\section*{Cell delay and cell energy from a Brent--Kung adder}

\subsection*{1. Data and unknowns}

Model system: a 128-bit adder for extended-precision arithmetic. Width $n=2^m$ with $m=7$. Bits are numbered $i=1,\dots,n$ from the least significant. There is no carry-in, so $c_0=0$. The carries come from a Brent--Kung prefix network.

All readings below are made up for this exercise. First set: arrival time $t$ of the carry $c_i$ out of bit $i$, counted from the clock edge that launches the operands.

\begin{center}
\begin{tabular}{l|cccccc}
$i$ & 2 & 8 & 64 & 112 & 124 & 127 \\
$t$ (ps) & 20.8 & 32.8 & 52.3 & 64.2 & 77.5 & 89.7
\end{tabular}
\end{center}

Each time carries an independent error of zero mean and standard deviation $\sigma=0.4$ ps, rounding included.

Second set: mean energy per addition, calculated for two widths and rounded to the nearest 0.1 fJ.

\begin{center}
\begin{tabular}{l|cc}
width & 64 & 128 \\
energy (fJ) & 388.6 & 789.9
\end{tabular}
\end{center}

Premises of the model:
\begin{itemize}
\item All bit signals $g_i,p_i$ are ready at time $t_0$.
\item The output of a prefix cell is ready a time $t_c$ after the later of its two operands. Wires add no delay.
\item Each bit position spends a mean energy $e_b$ outside the prefix network, and each prefix cell spends $e_c$. Both are the same at all widths considered.
\end{itemize}
Wanted: $t_0,t_c,e_b,e_c$ and their errors. The data enter through two integers, the depth of each carry and the number of cells, so these come first.

\subsection*{2. The associative cell}

For operand bits $a_i,b_i$ let $g_i=a_ib_i$ and $p_i=a_i\oplus b_i$. At most one of the two is 1, so the carry obeys, in ordinary arithmetic,
\begin{equation}
c_i=g_i+p_i\,c_{i-1}.
\end{equation}
This is an affine map of $c_{i-1}$. Applying the map $(g',p')$ first and $(g,p)$ second gives the map
\begin{equation}
(g,p)\circ(g',p')=(g+p\,g',\;p\,p').
\label{eq:op}
\end{equation}
One prefix cell evaluates \eqref{eq:op}. Composition of maps is associative, so a run of bits may be bracketed in any way that keeps its order. The prefix of $i$ is the composition over bits $i,i-1,\dots,1$. Since $c_0=0$, its first component is $c_i$.

\subsection*{3. Network and cell count}

\textbf{Up-sweep.} For $k=1,\dots,m$, one cell at each multiple of $2^k$ joins two adjacent blocks of length $2^{k-1}$ into a block of length $2^k$. Step $k$ takes $n/2^k$ cells, hence
\begin{equation}
\sum_{k=1}^{m}2^{m-k}=n-1 .
\end{equation}
The blocks that end at $i=1,2,4,\dots,n$ and have length $i$ are already prefixes. These are $m+1$ positions.

\textbf{Down-sweep.} Any other $i$ has at least two ones in binary. Let $2^r$ be its lowest one. One cell joins the block of length $2^r$ ending at $i$ to the prefix of $i-2^r$. The up-sweep supplies the block, because $2^r$ divides $i$. The prefix of $i-2^r$ has a higher lowest one, so it is ready if positions are served in order of falling $r$. The sweep takes one cell for each of the $n-(m+1)$ remaining positions.

Sum of both sweeps:
\begin{equation}
C(n)=(n-1)+(n-m-1)=2n-2-\log_2 n .
\label{eq:count}
\end{equation}
Here $C=247$ at width 128 and $C=120$ at width 64.

\subsection*{4. Depth}

The depth of a signal is the largest number of cells on a path from a bit signal to it. A block of length $2^k$ from the up-sweep has depth $k$. Let $q(i)=\lfloor\log_2 i\rfloor$ and let $w(i)$ be the number of ones in the binary form of $i$. Claim:
\begin{equation}
D(i)=q(i)+w(i)-1 .
\label{eq:depth}
\end{equation}
Induction on $w$. For $w=1$ the prefix is an up-sweep block of length $2^q$, with depth $q$. For $w\ge2$ the down-sweep cell gives
\begin{equation}
D(i)=1+\max\{r,\;D(i-2^r)\}.
\end{equation}
Removing the lowest one leaves $q$ unchanged and lowers $w$ by 1, so $D(i-2^r)=q+w-2\ge q>r$. The maximum is the second entry, and \eqref{eq:depth} follows.

For $i<n$ we have $q\le m-1$ and $w\le q+1$, so $D(i)\le 2q\le 2m-2$. Equality requires $q=m-1$ and all $m$ bits equal to 1, that is $i=n-1$. For $i=n$ the depth is $m$, which is at most $2m-2$ when $m\ge2$. Therefore
\begin{equation}
D_{\max}=2\log_2 n-2\qquad(n=2^m,\;m\ge2).
\label{eq:dmax}
\end{equation}
At width 128 this is 12, reached by the carry into the top sum bit. The carry out of the adder has depth 7.

Counting steps instead of depth gives $m$ up-steps and $m-1$ down-steps, one more than \eqref{eq:dmax}. The first down-step joins a prefix of depth $m-1$ to a block of depth $m-2$. Its output has depth $m$, the same as the last up-sweep output, so these two steps can run together.

\subsection*{5. Inferring the delays}

By the timing premises and induction along the network, a signal of depth $D$ is ready at $t_0+D\,t_c$. Equation \eqref{eq:depth} assigns the depths:

\begin{center}
\begin{tabular}{l|cccccc}
$i$ & 2 & 8 & 64 & 112 & 124 & 127 \\
$D$ & 1 & 3 & 6 & 8 & 10 & 12
\end{tabular}
\end{center}

Number the $N=6$ readings by $j$ and write $t_j=t_0+D_jt_c+\varepsilon_j$. Least squares minimises $\sum_j(t_j-t_0-D_jt_c)^2$. Setting both derivatives to zero gives
\begin{equation}
\sum_j(t_j-t_0-D_jt_c)=0,\qquad \sum_jD_j(t_j-t_0-D_jt_c)=0 .
\end{equation}
With means $\bar D,\bar t$ and $S=\sum_j(D_j-\bar D)^2$ the solution is
\begin{equation}
\hat t_c=\frac1S\sum_j(D_j-\bar D)\,t_j,\qquad \hat t_0=\bar t-\bar D\,\hat t_c .
\label{eq:fit}
\end{equation}
The depths differ, so $S>0$ and the minimum is unique. Numbers: $\bar D=6.67$, $S=87.3$, and
\begin{equation}
\hat t_c=6.29\ \text{ps},\qquad \hat t_0=14.28\ \text{ps}.
\end{equation}
The largest residual is 0.40 ps, below $2\sigma$.

\subsection*{6. How timing errors carry through}

Insert the model into \eqref{eq:fit}. Since $\sum_j(D_j-\bar D)=0$ and $\sum_j(D_j-\bar D)D_j=S$,
\begin{equation}
\delta t_c=\frac1S\sum_j(D_j-\bar D)\,\varepsilon_j,\qquad \delta t_0=\bar\varepsilon-\bar D\,\delta t_c .
\end{equation}
The errors $\varepsilon_j$ are independent with variance $\sigma^2$. The covariance of $\bar\varepsilon$ and $\delta t_c$ is $\sigma^2\sum_j(D_j-\bar D)/(NS)=0$. Hence
\begin{equation}
\operatorname{var}t_c=\frac{\sigma^2}{S},\quad
\operatorname{var}t_0=\sigma^2\Big(\frac1N+\frac{\bar D^2}{S}\Big),\quad
\operatorname{cov}(t_0,t_c)=-\frac{\bar D\,\sigma^2}{S}.
\label{eq:cov}
\end{equation}
Standard errors: 0.04 ps for $t_c$ and 0.33 ps for $t_0$. The negative covariance means that a slope fitted too high goes with an offset fitted too low.

The fitted arrival time at depth $D$ is $T(D)=\hat t_0+D\,\hat t_c=\bar t+(D-\bar D)\,\hat t_c$, so
\begin{equation}
\operatorname{var}T(D)=\sigma^2\Big(\frac1N+\frac{(D-\bar D)^2}{S}\Big).
\label{eq:varT}
\end{equation}
For the deepest carry, $T=89.8$ ps with standard error 0.28 ps. Dropping the covariance would give 0.61 ps, which is too large.

The depth $D$ is varied in the plot of the standard error of $T(D)$, with $\sigma=0.4$ ps and the depths of the six readings held fixed. With the covariance included, the error is smallest at the mean depth $\bar D=6.67$ and grows on either side. Without it, the error starts from the same value at $D=0$ but rises throughout, so the two curves separate as the depth increases.

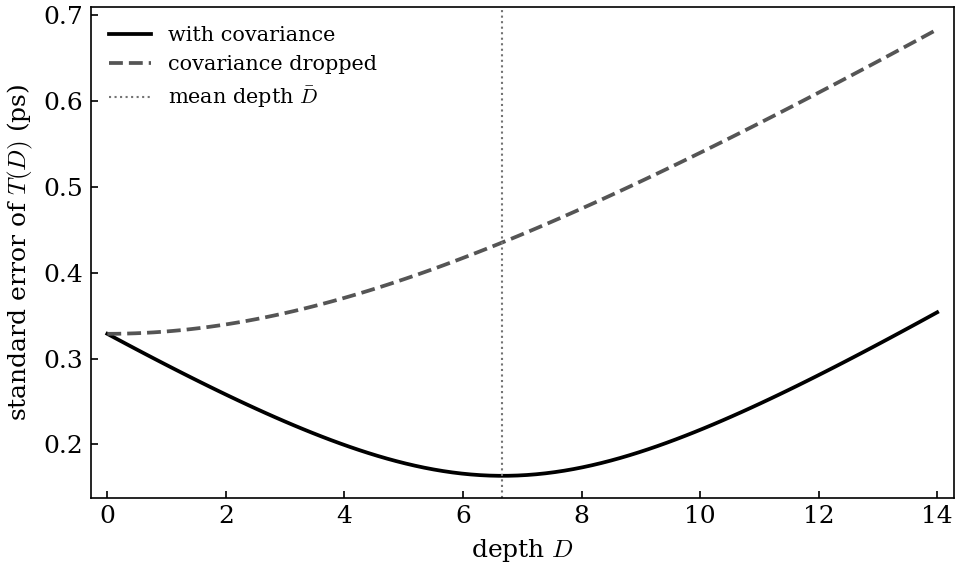

\subsection*{7. Inferring the energies}

Write $E_n$ for the energy at width $n$ and $E_{n/2}$ for that at half the width. The energy premise reads
\begin{equation}
E_n=n\,e_b+C(n)\,e_c .
\label{eq:energy}
\end{equation}
Doubling the smaller adder matches the bit count of the larger one, so $e_b$ cancels in $E_n-2E_{n/2}$. The cell counts do not cancel. From \eqref{eq:count},
\begin{equation}
C(n)-2C(n/2)=(2n-2-m)-2(n-2-(m-1))=m .
\label{eq:double}
\end{equation}
Since $m\neq0$, the two totals determine both energies:
\begin{equation}
e_c=\frac{E_n-2E_{n/2}}{m},\qquad
e_b=\frac{2\,[\,C(n)E_{n/2}-C(n/2)E_n\,]}{m\,n}.
\label{eq:esol}
\end{equation}
The second formula follows by putting the first into \eqref{eq:energy} and using \eqref{eq:double}. Numbers:
\begin{equation}
e_c=1.814\ \text{fJ},\qquad e_b=2.670\ \text{fJ}.
\end{equation}

\subsection*{8. How rounding carries through}

Each energy is off by at most $\delta=0.05$ fJ, half a rounding step. The solution \eqref{eq:esol} is linear in the data, so the worst case adds the magnitudes of the coefficients:
\begin{equation}
|\delta e_c|\le\frac{3\delta}{m},\qquad
|\delta e_b|\le\frac{2\,[C(n)+C(n/2)]\,\delta}{m\,n}.
\label{eq:bounds}
\end{equation}
The bounds are 0.021 fJ for $e_c$ and 0.041 fJ for $e_b$. The relative bound on $e_c$ exceeds the relative rounding bound $\delta/E_n$ by the factor
\begin{equation}
\frac{3\delta/(m e_c)}{\delta/E_n}=\frac{3E_n}{m\,e_c}=187 .
\end{equation}
The cause is \eqref{eq:double}: two totals made of hundreds of cell energies are subtracted, and $m$ cell energies remain.

\subsection*{9. Prediction for the doubled width}

Keep all four parameters and go to width $2n=256$. By \eqref{eq:dmax} the greatest depth becomes $2m$, and \eqref{eq:varT} gives a latest carry at 102.3 ps with standard error 0.35 ps.

For the energy, \eqref{eq:double} with $m+1$ in place of $m$ gives $C(2n)=2C(n)+m+1$. Then
\begin{equation}
E_{2n}=2E_n+(m+1)\,e_c=\frac{(3m+1)E_n-2(m+1)E_{n/2}}{m},
\label{eq:pred}
\end{equation}
\begin{equation}
|\delta E_{2n}|\le\frac{5m+3}{m}\,\delta .
\end{equation}
Result: $E_{2n}=1594.3$ fJ, within 0.27 fJ. Treating the two bounds in \eqref{eq:bounds} as unrelated would give $2n|\delta e_b|+C(2n)|\delta e_c|$, up to 21.2 fJ. The same two rounding errors enter $e_b$ and $e_c$ with opposite signs, and most of their effect cancels in the sum. Predictions should therefore be written in terms of the data, as in \eqref{eq:pred}, before bounds are taken.

\subsection*{10. Inferred parameters}

\begin{center}
\begin{tabular}{l|c|c}
parameter & value & error \\ \hline
$t_c$ (ps) & 6.29 & 0.04 (standard) \\
$t_0$ (ps) & 14.28 & 0.33 (standard) \\
$e_c$ (fJ) & 1.814 & 0.021 (bound) \\
$e_b$ (fJ) & 2.670 & 0.041 (bound)
\end{tabular}
\end{center}